Nudge one atom in a crystal, calculate the force pulling it back, and divide force by distance: that gives the stiffness of the atom's surroundings. But how far should you nudge? Too small a step drowns in numerical noise, while too large a step changes the stiffness you wanted to measure.

Here the crystal is a computer model with the structure of rutile, two X atoms for every M atom, held together by springs with round-number strengths rather than those of a real material. One X atom moves along a slanted line, partly upward and partly sideways. Only the vertical force is used, divided by the vertical part of the move. If that force grew strictly in proportion to the step, the result would be the same for every step.

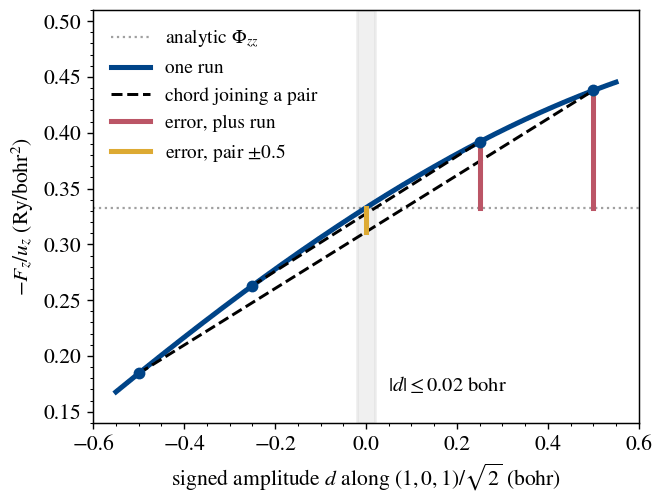

The blue curve climbs instead. The reason lies in the sideways part of the move. To the right of zero it carries the atom towards two M neighbours, one higher and one lower, and these springs stiffen when squeezed. To the left it carries the atom away, and they soften. That explains most of the climb. A smaller part arises because the springs also turn as the atom moves, which alters their vertical pull even if their strength stays constant. Up and down are equivalent for this atom, but those two sideways directions are not.

How much does this matter? Between the two inner dots the curve rises by about 0.13 over a distance of 0.5 bohr (one bohr is roughly half an ångström). That is a slope of about 0.26, so a single nudge of 0.02 bohr, at the edge of the grey strip, misses the dotted line by about 0.005. On a stiffness of 0.33, the error is between one and two per cent. At the far right dot, the red bar shows it grown to about a third.

Now add a second nudge, equally long but in the opposite direction, and average the two results. On the figure, this means joining two dots by a dashed line and reading its height at zero. The climb cancels, and only the bend of the curve is left. For the widest pair, that remainder is the yellow bar; hold it against the red bar at 0.5.

The bend also fades faster. Compare the two dashed lines at zero: halving the step cuts the gap below the dotted line to about a quarter. The edge of the grey strip is 25 times closer to zero than the outer dots, so divide the yellow bar by $25^2=625$. What remains is about one ten-thousandth of the stiffness.

So in the grey strip the climb is a small but real error, and the bend is negligible. If one per cent is good enough, a single nudge must stay below about 0.013 bohr, whereas a pair can go to nearly 0.2. The second calculation buys a step some fifteen times longer, and with it a force that stands well clear of the noise.